Dear colleague,

The gap formula for biased bilayer graphene assumes that the two atoms in the unit cell of each sheet have the same energy. A boron nitride sheet under the bilayer breaks that assumption in the lower graphene sheet. If the two energies there differ by $\delta$, the first correction replaces $U$ by $U+\delta/2$ in the numerator of the gap. In the model worked out below, at a potential difference $U$ of 0.2 eV, this first correction is 40.2 meV for AA′ registry of the boron nitride and 13.4 meV for AB registry. Both values hold $U$ fixed. At fixed gate bias the two registries come out much closer together, as the last part of this letter shows.

## The model and the assumption

Take two graphene sheets in Bernal stacking, sheet 1 on top and sheet 2 below. Atom $B_1$ sits directly above atom $A_2$, and the hopping $\gamma_1>0$ joins them. I call these two the dimer atoms. Atoms $A_1$ and $B_2$ have no such partner. Skew interlayer hoppings, strain and twist are left out.

Let $k$ be the distance in wavevector from the valley centre, $v$ the velocity of a single sheet, and $p=\hbar v k$. The direction of $\mathbf k$ enters through phases that can be absorbed into the amplitudes, so $p$ can be taken real. In the order $A_1,B_1,A_2,B_2$ the Hamiltonian is

$$
H=\begin{pmatrix}
U/2 & p & 0 & 0\\
p & U/2 & \gamma_1 & 0\\
0 & \gamma_1 & -U/2+\delta/2 & p\\
0 & 0 & p & -U/2-\delta/2
\end{pmatrix}.
$$

Here $U$ is the mean electron energy of sheet 1 minus that of sheet 2. The assumption enters in the last two diagonal entries: the familiar result sets $\delta=0$. I keep $\delta$ and set it to zero at the end, which gives the familiar result and its correction from one calculation.

## From the determinant to the gap

Write $x=p^2$. The condition $\det(E-H)=0$ reads

$$
\left[(E-\tfrac U2)^2-x\right]\left[(E+\tfrac U2)^2-\tfrac{\delta^2}{4}-x\right]
=\gamma_1^2\,(E-\tfrac U2)(E+\tfrac U2+\tfrac\delta2).
$$

For a given energy $E$ this is a quadratic equation in $x$. A state at energy $E$ needs a real solution $x\ge 0$, so the discriminant must not be negative. With $S=\sqrt{\gamma_1^2+U^2}$, the discriminant is

$$
D(E)=4S^2E^2+\delta(2\gamma_1^2-U\delta)E+\frac{\delta^4}{16}-\gamma_1^2U(U+\delta).
$$

The coefficient of $E^2$ is positive. Between its two roots $E_-<E_+$, therefore, $D$ is negative and there is no state at any $k$. At each root the quadratic in $x$ has the double solution

$$
x_\pm=E_\pm^2+\frac{U^2}{4}-\frac{\delta^2}{8}.
$$

I now require $\delta^2<2U^2$. Then $x_\pm>0$, so there are states at both $E_+$ and $E_-$, and these energies are the edges of a gap. Solving $D(E)=0$ gives

$$
E_\pm=-\frac{\delta(2\gamma_1^2-U\delta)}{8S^2}\pm\frac{E_g}{2},
\qquad
E_g=\frac{\gamma_1\,|U+\delta/2|}{S}\sqrt{1-\frac{\delta^2}{4S^2}} .
$$

This is the gap between the second and third bands. At $\delta=0$ the determinant is even in $E$, so two bands lie above the gap and two below. As $\delta$ is turned on within $\delta^2<2U^2$, neither factor of $E_g$ vanishes. The gap stays open, and no band can cross it.

Setting $\delta=0$ returns the familiar result:

$$
E_g^{(0)}=\frac{|U|\gamma_1}{\sqrt{\gamma_1^2+U^2}},
\qquad
\hbar v k_0=\frac{|U|}{2}\sqrt{\frac{2\gamma_1^2+U^2}{\gamma_1^2+U^2}} .
$$

Both band edges lie on the same ring of radius $k_0$, and the gap tends to $\gamma_1$ as $|U|$ grows.

## The first correction

The square root in $E_g$ departs from 1 at order $\delta^2$. To first order in $\delta$, therefore,

$$
E_g\simeq\frac{\gamma_1}{\sqrt{\gamma_1^2+U^2}}\left(|U|+\operatorname{sgn}(U)\,\frac{\delta}{2}\right).
$$

Relative to the uncorrected gap, the change is $\delta/(2U)$, and $\gamma_1$ drops out of this ratio. The sign matters: the correction widens the gap when $\delta$ and $U$ have the same sign and narrows it when they have opposite signs.

The combination $U+\delta/2$ has a direct meaning. It is the energy of $A_1$ minus the energy of $B_2$, the two atoms outside the dimer. The numerator of the gap formula thus measures the energy difference between these two atoms. When $\delta=0$ it coincides with the difference between the sheets.

The band edges also move apart in wavevector. From the expression for $x_\pm$,

$$
x_+-x_-=E_+^2-E_-^2=-\frac{\delta(2\gamma_1^2-U\delta)}{4S^2}\,E_g ,
$$

which is of first order in $\delta$. The conduction and valence edges then lie on rings of different radius, and the gap is indirect.

## Where $\delta$ comes from

Place one boron nitride sheet under sheet 2, untwisted and with the lattice constant of graphene. Each carbon atom couples through a hopping $t$ to a boron or nitrogen atom directly below it, and to nothing else in that sheet. The boron level lies $\varepsilon_B$ above the carbon level of sheet 2, and the nitrogen level lies $\varepsilon_N$ below it. I compare two registries:

- **AB:** $B_2$ is above boron and $A_2$ is above the centre of a hexagon.
- **AA′:** $B_2$ is above boron and $A_2$ is above nitrogen.

I take the response of the boron nitride at the valley centre, where the three nearest-neighbour hops inside that sheet cancel, and at the carbon level of sheet 2. For a carbon atom above boron, with amplitudes $c$ and $b$ and energies measured from the carbon level,

$$
E\,c=t\,b,\qquad (E-\varepsilon_B)\,b=t\,c .
$$

Eliminating $b$ gives $E=t^2/(E-\varepsilon_B)$. To second order in $t$, the carbon level therefore moves by $-t^2/\varepsilon_B$. The same steps with a level at $-\varepsilon_N$ give a shift of $+t^2/\varepsilon_N$ above nitrogen. Boron pushes the carbon level down, and nitrogen pushes it up.

Call the shifts of the two lower atoms $s_A$ and $s_B$. Their difference is $\delta=s_A-s_B$, so

$$
\delta_{AB}=\frac{t^2}{\varepsilon_B},\qquad
\delta_{AA'}=\frac{t^2}{\varepsilon_B}+\frac{t^2}{\varepsilon_N}.
$$

In AA′ registry the two shifts have opposite signs, and their magnitudes add in $\delta$.

## The size at fixed $U$

The following parameters are assumed, so the results belong to the model: $\gamma_1$ = 0.4 eV, $t$ = 0.3 eV, $\varepsilon_B$ = 3 eV and $\varepsilon_N$ = 1.5 eV. The levels $\varepsilon_B$ and $\varepsilon_N$ are held fixed when the bias is reversed. For $|U|$ = 0.2 eV the uncorrected gap is 179 meV. The table gives the first correction for positive $U$ and the gap from the full formula for both signs of $U$.

| Registry | $\delta$ (meV) | First correction (meV) | Gap at $+U$ (meV) | Gap at $-U$ (meV) |
|---|---:|---:|---:|---:|
| AB | 30 | 13.4 | 192 | 165 |
| AA′ | 90 | 40.2 | 218 | 138 |

The first correction amounts to 7.50 percent of the uncorrected gap for AB and 22.5 percent for AA′. The square root in the full formula lowers the AA′ gap by a further 0.508 percent.

For AA′ at positive $U$, the conduction edge lies at $\hbar v k$ = 132 meV and the valence edge at 158 meV. Without the correction both lie at 134 meV.

## The size at fixed gate bias

The shifts $s_A$ and $s_B$ also move the mean energy of sheet 2. Let $U_g$ be the potential difference that the gates set between the sheets, before the boron nitride shifts are added. Then

$$
U=U_g-\frac{s_A+s_B}{2},\qquad U+\frac{\delta}{2}=U_g-s_B .
$$

The shift of the dimer atom $A_2$ has dropped out of the numerator. Expanding the full gap formula to first order in the shifts at fixed $U_g>0$, with $S_g=\sqrt{\gamma_1^2+U_g^2}$, gives

$$
\Delta E_g=-\frac{\gamma_1}{S_g}\,s_B+\frac{\gamma_1U_g^2}{2S_g^3}\,(s_A+s_B).
$$

The first term comes from the numerator, and the second from the change of $U$ in the denominator. Both registries have boron under $B_2$, so they share the same $s_B$. They differ in $s_A$, which enters through the second term alone.

At $U_g$ = 0.2 eV this first correction is 24.1 meV for AB and 29.5 meV for AA′. The registries now differ by 5.37 meV, against 26.8 meV at fixed $U$. A comparison of the two stackings therefore has to state which potential difference was held fixed.

The expansion to first order in the shifts is plotted here for both registries, at fixed $U$ and at fixed $U_g$, against the potential difference held fixed, with $\gamma_1$ = 0.4 eV, $t$ = 0.3 eV, $\varepsilon_B$ = 3 eV and $\varepsilon_N$ = 1.5 eV. At fixed $U$ the AA′ correction is three times the AB correction over the whole range. At fixed $U_g$ the two curves lie close together at small bias and separate as the bias grows, but they stay closer than the pair at fixed $U$.

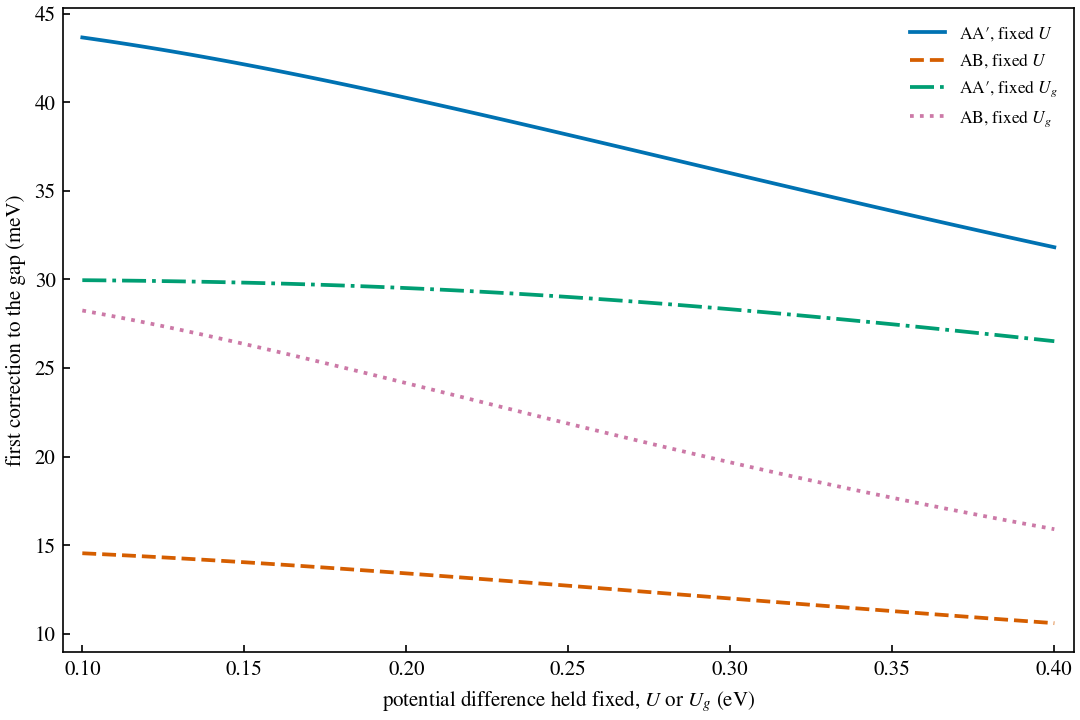

Reversing the gate bias isolates the correction. The full formula is unchanged when $U_g$, $s_A$ and $s_B$ all change sign together. Reversing $U_g$ alone therefore flips every term of odd order in the shifts and leaves the even ones as they were. Half the difference between the gaps at $+U_g$ and $-U_g$ equals $\Delta E_g$ up to terms of third order, while their average equals the uncorrected gap up to terms of second order.

For AA′ the full formula gives gaps of 208 meV at $+U_g$ and 149 meV at $-U_g$. Half their difference is 29.3 meV, to be compared with the 29.5 meV of the first-order expression. If you measure the gap at both polarities, that half-difference is the quantity to compare with the model.